# Flat-band voltage of a bilayer gate stack with charges and dipoles

In a gate stack of two dielectrics, a charge shifts the flat-band voltage by an amount that depends on where it sits. The shift follows from Gauss's law and one integration. The thickness dependence of the result then shows which charges a thickness series can separate.

## Premises and conventions

The stack is planar, and all quantities depend on the coordinate $x$ alone, which runs from the semiconductor to the gate.

- **Interlayer:** GeO₂ fills $0<x<t_i$, with permittivity $\varepsilon_i$ and uniform charge density $\rho_i$.
- **High-k layer:** Al₂O₃ fills $t_i<x<t_i+t_h$, with permittivity $\varepsilon_h$ and uniform charge density $\rho_h$.
- **Sheet charges:** $Q_1$ lies at the Ge/GeO₂ interface and $Q_2$ at the GeO₂/Al₂O₃ interface. Both are charges per area and carry their sign. $Q_1$ includes the interface-trap charge at the flat-band occupancy.
- **Dielectrics:** both respond linearly, so the displacement is the permittivity times the field $E$.
- **Semiconductor:** the Ge is uniformly doped. At flat band its field is zero.
- **Work functions:** $\phi_m$ (gate) and $\phi_s$ (Ge) are in volts, and $\phi_{ms}=\phi_m-\phi_s$. They refer to the bare surfaces. Changes caused by contact with a dielectric are counted as interface dipoles.
- **Voltage:** $V_G$ is the voltage of the gate relative to the Ge bulk, and $q>0$ is the elementary charge.

Each interface $j$ may carry a dipole layer, which is neutral as a whole. Its step $\Delta_j$ is the electrostatic potential on its gate side minus that on its semiconductor side. For a sheet $-\sigma$ and a sheet $+\sigma$ a distance $d$ closer to the gate, the field between them changes by $-\sigma/\varepsilon_d$, where $\varepsilon_d$ is the permittivity there. The potential is minus the integral of the field, so

$$\Delta=\frac{\sigma d}{\varepsilon_d}.$$

The layer is idealised as $d\to0$ at fixed $\sigma d$. Outside it, the field is unchanged.

The equivalent oxide thickness (EOT) is the thickness of a layer of reference permittivity $\varepsilon_{ox}$ with the same capacitance per area as the stack. Reciprocal capacitances in series add, hence

$$\frac{\mathrm{EOT}}{\varepsilon_{ox}}=\frac{t_i}{\varepsilon_i}+\frac{t_h}{\varepsilon_h}.$$

The reference $\varepsilon_{ox}$ and the interlayer permittivity $\varepsilon_i$ are separate quantities.

## Step 1: from gate voltage to potential difference

Let $\psi$ be the electrostatic potential. The local vacuum level of an electron is a constant minus $q\psi$. The Fermi level lies $q\phi_s$ below the vacuum level in the Ge and $q\phi_m$ below it in the gate. A positive gate voltage lowers electron energies in the gate, so

$$qV_G=E_{F,s}-E_{F,m}=q(\psi_m-\psi_s)+q(\phi_m-\phi_s).$$

At flat band, $\psi_s$ has one value throughout the Ge. The difference $\psi_m-\psi_s$ consists of the dipole steps and the potential change across the two dielectrics:

$$V_{FB}=\phi_{ms}+\sum_j\Delta_j-\int_0^{t_i+t_h}E\,dx .$$

## Step 2: the field at flat band

The field in the Ge is zero. By Gauss's law, the displacement at $x$ therefore equals the charge per area between the Ge and $x$. In the interlayer,

$$E(x)=\frac{Q_1+\rho_i x}{\varepsilon_i},$$

and in the high-k layer,

$$E(x)=\frac{Q_1+\rho_i t_i+Q_2+\rho_h(x-t_i)}{\varepsilon_h}.$$

A sheet charge at the gate face changes neither expression, because it lies at the end of the integration path. It therefore leaves $V_{FB}$ unchanged.

## Step 3: integration

The interlayer contributes

$$\int_0^{t_i}E\,dx=\frac{Q_1t_i}{\varepsilon_i}+\frac{\rho_i t_i^2}{2\varepsilon_i}.$$

The high-k layer contributes

$$\int_{t_i}^{t_i+t_h}E\,dx=\frac{(Q_1+Q_2+\rho_i t_i)\,t_h}{\varepsilon_h}+\frac{\rho_h t_h^2}{2\varepsilon_h}.$$

The two terms in $Q_1$ combine to $Q_1\,\mathrm{EOT}/\varepsilon_{ox}$. Collecting the rest by charge gives the result:

$$\boxed{V_{FB}=\phi_{ms}+\sum_j\Delta_j-\frac{Q_1\,\mathrm{EOT}}{\varepsilon_{ox}}-\frac{Q_2t_h}{\varepsilon_h}-\frac{\rho_h t_h^2}{2\varepsilon_h}-\rho_i\left[\frac{t_i^2}{2\varepsilon_i}+\frac{t_it_h}{\varepsilon_h}\right]}$$

Each charge is weighted by the sum of thickness over permittivity between it and the gate. A positive charge lowers $V_{FB}$.

## Step 4: what a thickness series reveals

Now let the charge densities, sheet charges, dipole steps and $\phi_{ms}$ stay the same in all samples of a series.

**Interlayer series.** With $t_h$ fixed, $V_{FB}=A_0+A_1t_i+A_2t_i^2$, where

$$A_1=-\frac{Q_1}{\varepsilon_i}-\frac{\rho_i t_h}{\varepsilon_h},\qquad A_2=-\frac{\rho_i}{2\varepsilon_i}.$$

The curvature gives $\rho_i=-2\varepsilon_iA_2$, and then

$$Q_1=-\varepsilon_iA_1-\frac{\varepsilon_i\rho_i t_h}{\varepsilon_h}.$$

If $\rho_i=0$, the plot is a straight line and its slope isolates $Q_1$. Plotted against EOT, that slope is $-Q_1/\varepsilon_{ox}$, because $d\,\mathrm{EOT}/dt_i=\varepsilon_{ox}/\varepsilon_i$.

**High-k series.** With $t_i$ fixed, $V_{FB}=B_0+B_1t_h+B_2t_h^2$, where

$$B_1=-\frac{Q_1+Q_2+\rho_i t_i}{\varepsilon_h},\qquad B_2=-\frac{\rho_h}{2\varepsilon_h}.$$

The linear coefficient gives the sum $Q_1+Q_2+\rho_i t_i$, and the curvature gives $\rho_h$. With $Q_1$ and $\rho_i$ known from the interlayer series, $Q_2$ follows:

$$Q_2=-\varepsilon_hB_1-Q_1-\rho_i t_i.$$

**Dipoles.** The remaining constant is

$$\phi^*=\phi_{ms}+\sum_j\Delta_j=B_0+\frac{Q_1t_i}{\varepsilon_i}+\frac{\rho_i t_i^2}{2\varepsilon_i}.$$

Raising $\phi_{ms}$ by any amount and lowering the sum of the steps by the same amount leaves $V_{FB}$ unchanged at every thickness. The two series therefore cannot distinguish dipoles from $\phi_{ms}$.

**Three samples per series.** For equally spaced thicknesses $\bar t-s,\ \bar t,\ \bar t+s$ with flat-band voltages $V_-,V_0,V_+$, a quadratic has

$$A_2=\frac{V_+-2V_0+V_-}{2s^2},\qquad A_1=\frac{V_+-V_-}{2s}-2A_2\bar t .$$

The same formulas give $B_2$ and $B_1$ for the high-k series.

## Numerical illustration: Al₂O₃ on GeO₂ on Ge

The central stack has $t_i$ = 2 nm and $t_h$ = 6 nm. The Al₂O₃ is modelled as corundum with its c axis along the film normal, so the field lies along c. The compiled static dielectric constant for this direction is 11.614 (Megan Stokey 2021).

The other parameters are assumed:

- relative permittivity 6 for the GeO₂ layer and 3.9 for the EOT reference;
- $\phi_{ms}$ = 0.3 V and $\sum_j\Delta_j$ = 0.15 V;
- $Q_1/q$ = 2 × 10¹² cm⁻² and $Q_2/q$ = −5 × 10¹² cm⁻²;
- $\rho_i/q$ = 2 × 10¹⁸ cm⁻³ and $\rho_h/q$ = −10¹⁸ cm⁻³.

The EOT is 3.31 nm. The terms of the boxed result are:

| Term | Contribution (mV) |
|---|---|
| $\phi_{ms}+\sum_j\Delta_j$ | 450.0 |
| $Q_1$ | -307.6 |
| $Q_2$ | 467.4 |
| $\rho_h$ | 28.0 |
| $\rho_i$ | -49.5 |
| **$V_{FB}$** | **588.4** |

Varying one thickness at a time gives four more model stacks:

| $t_i$ (nm) | $t_h$ (nm) | $V_{FB}$ (mV) |
|---|---|---|
| 1.0 | 6.0 | 676.46 |
| 3.0 | 6.0 | 494.31 |
| 2.0 | 4.0 | 491.80 |
| 2.0 | 8.0 | 691.23 |

Applied to the unrounded voltages, the three-sample formulas recover the inputs:

- The interlayer series gives $\rho_i/q$ = 2.00 × 10¹⁸ cm⁻³ and $Q_1/q$ = 2.00 × 10¹² cm⁻².
- The high-k series gives $\rho_h/q$ = −1.00 × 10¹⁸ cm⁻³ and, with the values above, $Q_2/q$ = −5.00 × 10¹² cm⁻².
- The constant is $\phi^*$ = 0.450 V, with no division between work functions and dipoles.

Suppose instead that the interlayer series is read as a straight line through its two outer points, with $\rho_i$ ignored. The apparent interface charge is then

$$-\varepsilon_i\frac{V_+-V_-}{2s}=Q_1+\rho_i\left(\bar t_i+\frac{\varepsilon_i t_h}{\varepsilon_h}\right),$$

which corresponds to 3.02 × 10¹² cm⁻² instead of the assumed 2.00 × 10¹² cm⁻². In this model, the curvature must be included to obtain the correct $Q_1$.

Why does the straight-line reading miss $Q_1$ even though the line passes close to all three samples? The plot shows $V_{FB}$ against $t_i$ at $t_h$ = 6 nm, with the other parameters of the central stack held fixed, beside the line through the outer samples and the result for $\rho_i=0$. At the middle sample the line is only 3.0 mV below the full result, but it falls more steeply than the line for $\rho_i=0$, whose slope is set by $Q_1$ alone.

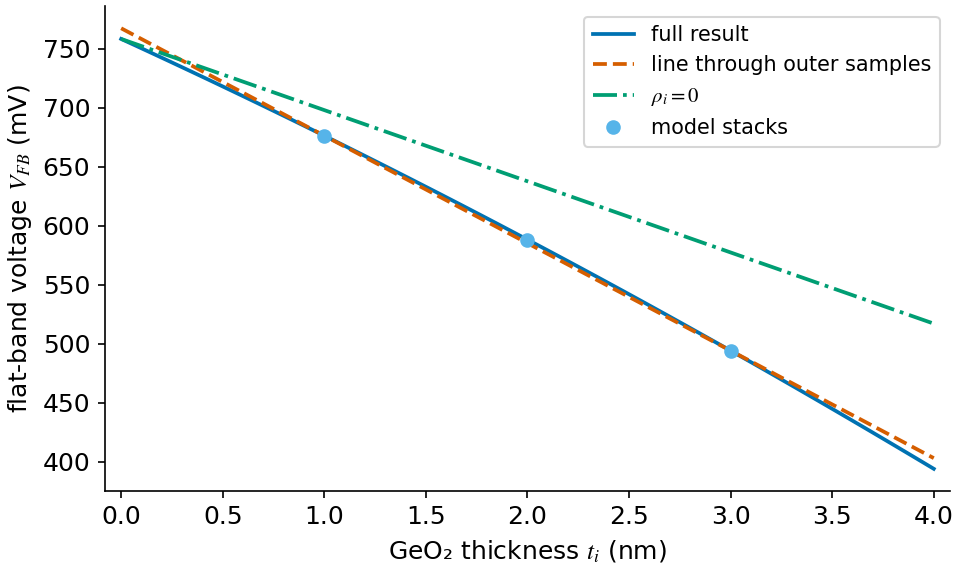

